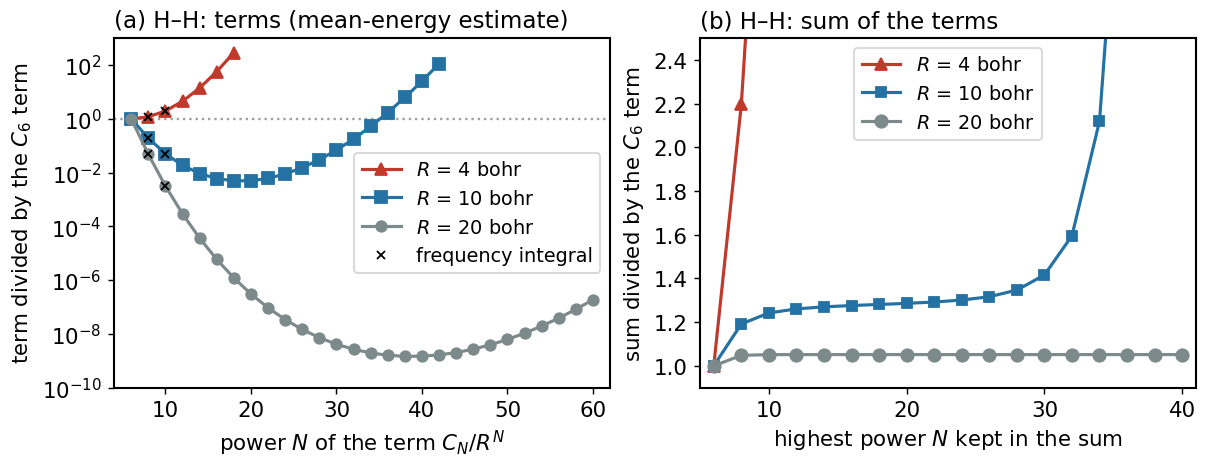

**Prediction: double the electron's mass in both hydrogen atoms, with the nuclei still fixed and $R$ still measured in ordinary bohr.** The blue curves for 10 bohr should then land exactly on the present grey ones.

The reason is scaling. Doubling the mass halves every length in the atom. Each plotted ratio is dimensionless and depends only on $R$ divided by the atom's size, so 10 bohr would act as 20 bohr does now.

Many expect that sufficiently compact, well-separated atoms make the multipole series of the dispersion energy converge. Panel (b) would seem to agree: the blue sum would lie flat across the whole panel. But follow the grey curve in panel (a) to its lowest point and beyond. The new blue terms would turn upward at that same power $N$. The smallest term would be about six powers of ten below today's blue minimum, yet the divergence would remain.

It survives because the heavier electron's cloud still has an exponential tail. High multipoles weight that tail so strongly that their coefficients grow factorially, which eventually outruns $R^N$ at any fixed distance. Compactness therefore buys accuracy, provided the sum is stopped near its smallest term; it doesn't buy convergence.